# Self-consistent pinning factor for exponentially decaying gap states

**Result.** A metal meets a semiconductor at $x=0$. The semiconductor, $x>0$, holds gap states with density $N_0e^{-x/L}$ per volume and energy. These states follow the local potential, and no field remains beyond them. The pinning factor is then

$$S\equiv\frac{d\Phi_B}{d\Phi_M}=\frac{1}{I_0(2L/L_s)},\qquad L_s=\sqrt{\frac{\varepsilon_s}{q^2N_0}} .$$

Here $\Phi_B$ is the electron barrier, $\Phi_M$ the metal work function (both energies), $I_0$ the modified Bessel function of the first kind, $\varepsilon_s$ the absolute permittivity and $q>0$ the elementary charge.

## Model and signs

- $E_F$ is the Fermi level of the metal. The gap states are in equilibrium with it.
- $E_N(x)$ is the local neutrality level: states filled up to $E_N$ and empty above it carry no net charge. It lies a fixed energy $\Delta$ below the conduction band edge, $E_N=E_C-\Delta$.
- The unknown is $u(x)=E_N(x)-E_F$.
- The density of states is constant in energy between $E_N$ and $E_F$, and the occupation is a step at $E_F$.

If $u>0$, the states between $E_F$ and $E_N$ are empty. Electrons are missing, so the charge density is positive:

$$\rho(x)=qN_0e^{-x/L}u(x). \tag{1}$$

For $u<0$ the same formula gives the negative charge of the extra electrons.

**At the metal.** No other interface dipole is present and no potential drops inside the metal. With electron affinity $\chi$, $E_C(0)-E_F=\Phi_M-\chi$, hence

$$u_0\equiv u(0)=\Phi_M-\chi-\Delta. \tag{2}$$

**Beyond the tail.** The bands are flat there, and the barrier is read from this plateau:

$$\Phi_B=E_C(\infty)-E_F=u_\infty+\Delta. \tag{3}$$

With $\chi$ and $\Delta$ fixed, $S=du_\infty/du_0$. The response is linear, so $S=u_\infty/u_0$ for $u_0\neq0$, and (2) and (3) combine to

$$\Phi_B=S(\Phi_M-\chi)+(1-S)\Delta .$$

$S=1$ leaves the barrier free to follow the work function; $S=0$ pins it at $\Delta$.

Two abbreviations: $a=2L/L_s$ and $g=(L/L_s)^2=q^2N_0L^2/\varepsilon_s$, so that $a=2\sqrt g$.

## Route A: differential equation

**Step 1: Poisson.** The electrostatic potential $\psi$ obeys $\psi''=-\rho/\varepsilon_s$. Electron energies shift by $-q\psi$, so $u''=-q\psi''=q\rho/\varepsilon_s$. Insert (1):

$$u''(x)=\frac{e^{-x/L}}{L_s^2}\,u(x). \tag{4}$$

**Step 2: new variable.** Let

$$z=a\,e^{-x/(2L)},\qquad \frac{dz}{dx}=-\frac{z}{2L}.$$

Then

$$u''=\frac{1}{4L^2}\,z\frac{d}{dz}\!\left(z\frac{du}{dz}\right),\qquad \frac{e^{-x/L}}{L_s^2}=\frac{z^2}{4L^2}.$$

Equation (4) becomes the modified Bessel equation of order zero,

$$z^2\frac{d^2u}{dz^2}+z\frac{du}{dz}-z^2u=0,$$

with general solution $u=A\,I_0(z)+B\,K_0(z)$.

**Step 3: far boundary.** Use $I_0'=I_1$ and $K_0'=-K_1$:

$$\frac{du}{dx}=-\frac{z}{2L}\left[A\,I_1(z)-B\,K_1(z)\right].$$

Far from the metal $z\to0$, where $zI_1(z)\to0$ and $zK_1(z)\to1$. The slope tends to $B/(2L)$. Zero field beyond the tail requires $B=0$.

**Step 4: read off both ends.** Since $I_0(0)=1$, $A=u_\infty$ and

$$u(x)=u_\infty I_0\!\left(a\,e^{-x/(2L)}\right). \tag{5}$$

At $x=0$ this gives $u_0=u_\infty I_0(a)$, so

$$S=\frac{u_\infty}{u_0}=\frac1{I_0(2L/L_s)} .$$

## Route B: charge sheets and successive screening

This route uses neither equation (4) nor the Bessel equation. It adds the potentials of charge sheets and sums the resulting series.

**Step 1: one sheet.** Put areal charge $\sigma$ at depth $x'$. With no field beyond it, the metal surface carries $-\sigma$. Gauss's law gives the field $-\sigma/\varepsilon_s$ between the two planes and zero behind the sheet. Therefore

$$\psi(x)-\psi(0)=\frac{\sigma}{\varepsilon_s}\min(x,x').$$

**Step 2: add the sheets.** Each layer of the tail has $\sigma=\rho(x')\,dx'$. With (1),

$$u(x)=u_0-\frac1{L_s^2}\int_0^\infty\min(x,x')\,e^{-x'/L}u(x')\,dx'. \tag{6}$$

**Step 3: refer to the plateau.** For bounded $u$ the integral converges as $x\to\infty$, and

$$u_\infty=u_0-\frac1{L_s^2}\int_0^\infty x'e^{-x'/L}u(x')\,dx'. \tag{7}$$

Subtract (7) from (6). Sheets with $x'<x$ cancel:

$$u(x)=u_\infty+(\mathcal K u)(x),\qquad (\mathcal K f)(x)=\frac1{L_s^2}\int_x^\infty(x'-x)e^{-x'/L}f(x')\,dx'. \tag{8}$$

The departure from the plateau at $x$ comes from charge deeper than $x$.

**Step 4: action on exponentials.** For $n\ge1$,

$$\int_x^\infty(x'-x)e^{-nx'/L}dx'=\frac{L^2}{n^2}e^{-nx/L}.$$

Hence $\mathcal K$ turns $e^{-(n-1)x/L}$ into $(g/n^2)\,e^{-nx/L}$. Starting from the constant 1,

$$\mathcal K^n1=\frac{g^n}{(n!)^2}e^{-nx/L}.$$

**Step 5: iterate.** Inserting (8) into itself $m$ times in all gives

$$u=u_\infty\sum_{n=0}^{m-1}\frac{g^n}{(n!)^2}e^{-nx/L}+\mathcal K^m u .$$

If $|u|\le M$, the positive kernel gives $|\mathcal K^m u|\le M g^m/(m!)^2$, which tends to zero. The series therefore converges to $u$ for every finite $g$, and (8) has one bounded solution for each $u_\infty$.

**Step 6: evaluate at the metal.**

$$\frac{u_0}{u_\infty}=\sum_{n=0}^\infty\frac{g^n}{(n!)^2}=1+g+\frac{g^2}{4}+\frac{g^3}{36}+\dots \tag{9}$$

The power series $I_0(z)=\sum_n(z/2)^{2n}/(n!)^2$ identifies the sum as $I_0(2\sqrt g)=I_0(2L/L_s)$. Its inverse is $S$.

The term $n=1$ is the drop due to a tail charged by the plateau value $u_\infty$. The term $n=2$ is the drop due to the extra charge that this first drop induces, and so on.

## What each route assumes

**Both routes**

- Variation along $x$ alone, and one permittivity $\varepsilon_s$ from the metal surface inward.
- $N_0$, $L$, $\chi$ and $\Delta$ do not change with the metal.
- A density of states constant in energy over the window of width $|u_0|$. By (9), $|u(x)|\le|u_0|$ everywhere, so this window covers all depths.
- No dopant charge or other fixed charge in the region treated.

**Route A**

- Poisson's equation holds at each point, with a twice differentiable $u$.
- The zero far field enters as a boundary condition and removes $K_0$.
- The exponential profile enters through the change of variable that produces Bessel's equation.

**Route B**

- Potentials of sheets superpose, and $u$ is bounded.
- The zero far field enters at the start: the metal compensates every sheet.
- The exponential profile enters at Step 4. Equation (8) itself holds for any profile with a finite first moment, once $e^{-x'/L}$ is replaced by that profile.

**A fixed far field.** Keep $K_0$ in Route A and let the slope beyond the tail be $p$, so $B=2Lp$. For small $z$, $K_0(z)\to-\ln(z/2)-\gamma$, with $\gamma$ Euler's constant. The far profile is a line $u_b+px$ with

$$u_b=A-2Lp\left[\ln\frac{L}{L_s}+\gamma\right],\qquad u_0=A\,I_0(a)+2Lp\,K_0(a).$$

At fixed $p$, $\partial u_b/\partial u_0=1/I_0(a)$. A constant far field shifts the extrapolated barrier and leaves $S$ unchanged. If $p$ varies with $u_0$, the derivative becomes

$$\frac{du_b}{du_0}=\frac1{I_0(a)}-2L\left[\frac{K_0(a)}{I_0(a)}+\ln\frac L{L_s}+\gamma\right]\frac{dp}{du_0}.$$

## Limits and bounds

**Weak screening, $L\ll L_s$.** Then $g\ll1$, and (9) to first order in $g$ gives

$$S\simeq\frac1{1+g}=\frac{1}{1+q^2N_0L^2/\varepsilon_s}.$$

This is the pinning factor of a sheet with $N_0L$ states per area and energy at distance $L$ from the metal. It also follows from (7) if $u(x')$ is replaced by $u_\infty$: a *rigid* tail, charged uniformly according to the plateau. To second order,

$$\frac1{I_0(2\sqrt g)}=1-g+\tfrac34g^2+\dots,\qquad \frac1{1+g}=1-g+g^2-\dots$$

**Bounds.** Take $u_0>0$. By (9), $u$ falls from $u_0$ to $u_\infty$. Replacing $u(x')$ in (7) by $u_0$ overestimates the drop; replacing it by $u_\infty$ underestimates it. For $g>0$,

$$1-g<S<\frac1{1+g}.$$

Self-consistency strengthens pinning relative to the rigid tail.

**Strong screening, $L\gg L_s$.** The asymptotic form $I_0(a)\to e^a/\sqrt{2\pi a}$ gives

$$S\to\sqrt{\frac{4\pi L}{L_s}}\;e^{-2L/L_s}.$$

The rigid formula falls as $(L_s/L)^2$ instead.

The plot below shows $S$ against $L/L_s$, the only parameter it depends on, together with the rigid formula and the strong-screening form. The self-consistent curve follows the rigid one at small $L/L_s$ and approaches the strong-screening form at large $L/L_s$. At $L=4L_s$ the rigid value is already 25 times the self-consistent one.

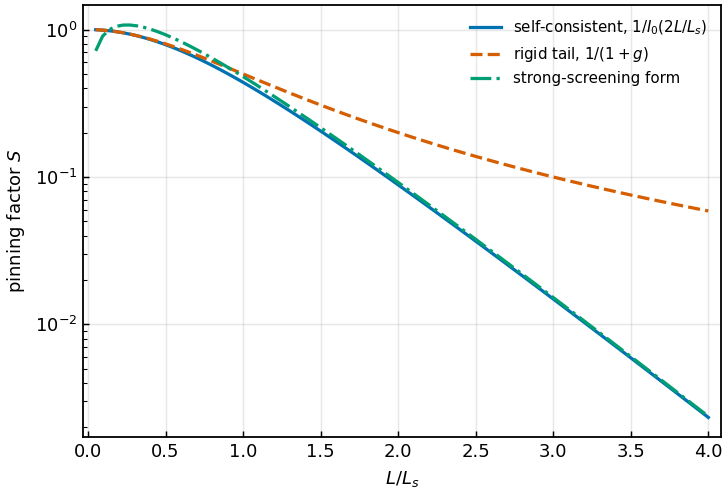

## Charge and its mean depth

Integrate Poisson's equation over the tail. The number of missing electrons per area is

$$n_t=\frac{\varepsilon_s}{q^2}\,[-u'(0)]=N_0L_s\,u_\infty I_1(a). \tag{10}$$

Equation (7) gives the first moment of the charge. Its mean depth is

$$\bar x=\frac{u_0-u_\infty}{-u'(0)}=L_s\frac{I_0(a)-1}{I_1(a)}
=L\,\frac{\sum_{n\ge1}g^n/(n!)^2}{\sum_{n\ge1}n\,g^n/(n!)^2}. \tag{11}$$

Each term of the lower sum is at least as large as its partner above, and larger for $n\ge2$. Thus $\bar x<L$ for $g>0$, and $\bar x\to L$ as $g\to0$. Screening moves the charge towards the metal.

## Numbers: a gap-state tail in Si

Inputs:

- Static dielectric constant of Si at 300 K: 11.7 (compiled value, Ioffe Institute). The model uses this bulk value throughout the tail.
- Assumed decay length $L$ = 0.3 nm.
- Assumed density $N_0$ = 10²² cm⁻³ eV⁻¹.

Results of the model:

- Screening length $L_s$ = 0.254 nm, so $g$ = 1.39 and $a$ = 2.36.
- Pinning factor $S$ = 0.338; the rigid formula gives 0.418.
- Mean depth of the charge $\bar x$ = 0.225 nm.

Now raise the work function by an assumed 0.5 eV. The barrier rises by 0.169 eV, and the remaining 0.331 eV drops across the tail. By (10), the tail loses 9.52 × 10¹³ electrons per cm².

With the same $L$ and $\varepsilon_s$, and further assumed densities:

| $N_0$ (cm⁻³ eV⁻¹) | $L/L_s$ | $S=1/I_0(2L/L_s)$ | rigid $1/(1+g)$ |
|---|---|---|---|
| 10²¹ | 0.373 | 0.874 | 0.878 |
| 3 × 10²¹ | 0.646 | 0.683 | 0.705 |
| 10²² | 1.18 | 0.338 | 0.418 |
| 3 × 10²² | 2.04 | 0.0821 | 0.193 |

## Problems

**1. Density from a pinning factor.** For the same $L$ and $\varepsilon_s$, find the $N_0$ that gives $S$ = 0.2.

*Solution.* Solve $I_0(2\sqrt g)=1/S$. The root is $g$ = 2.29, and $N_0=g\,\varepsilon_s/(q^2L^2)$ = 1.65 × 10²² cm⁻³ eV⁻¹. The rigid formula would give $g=1/S-1$ = 4 and $N_0$ = 2.87 × 10²² cm⁻³ eV⁻¹. This estimate is larger because $1/S>1+g$ in (9).

**2. Uniform slab of gap states.** Replace the exponential tail by density $N_0$ for $0<x<d$ and zero beyond. Find $S$, then compare with the exponential tail at equal $N_0$ and equal first moment.

*Solution.* Inside the slab $u''=u/L_s^2$, with $u'(d)=0$. Hence $u=u_\infty\cosh[(d-x)/L_s]$ and

$$S_{\text{slab}}=\frac1{\cosh(d/L_s)}.$$

Equal first moments mean $d^2/2=L^2$, so $d=\sqrt2\,L$ and

$$\frac1{S_{\text{slab}}}=\sum_{n=0}^\infty\frac{2^ng^n}{(2n)!}.$$

The ratio of the $n$-th term to that in (9) is $2^n/\binom{2n}{n}$. It equals 1 for $n=0,1$ and is below 1 for $n\ge2$, because $\binom{2n}{n}=\prod_{k=1}^n(n+k)/k>2^n$ there. The slab therefore pins less. With the $L$ and $N_0$ of the first Si example, $S_{\text{slab}}$ = 0.364, against 0.338 for the exponential tail.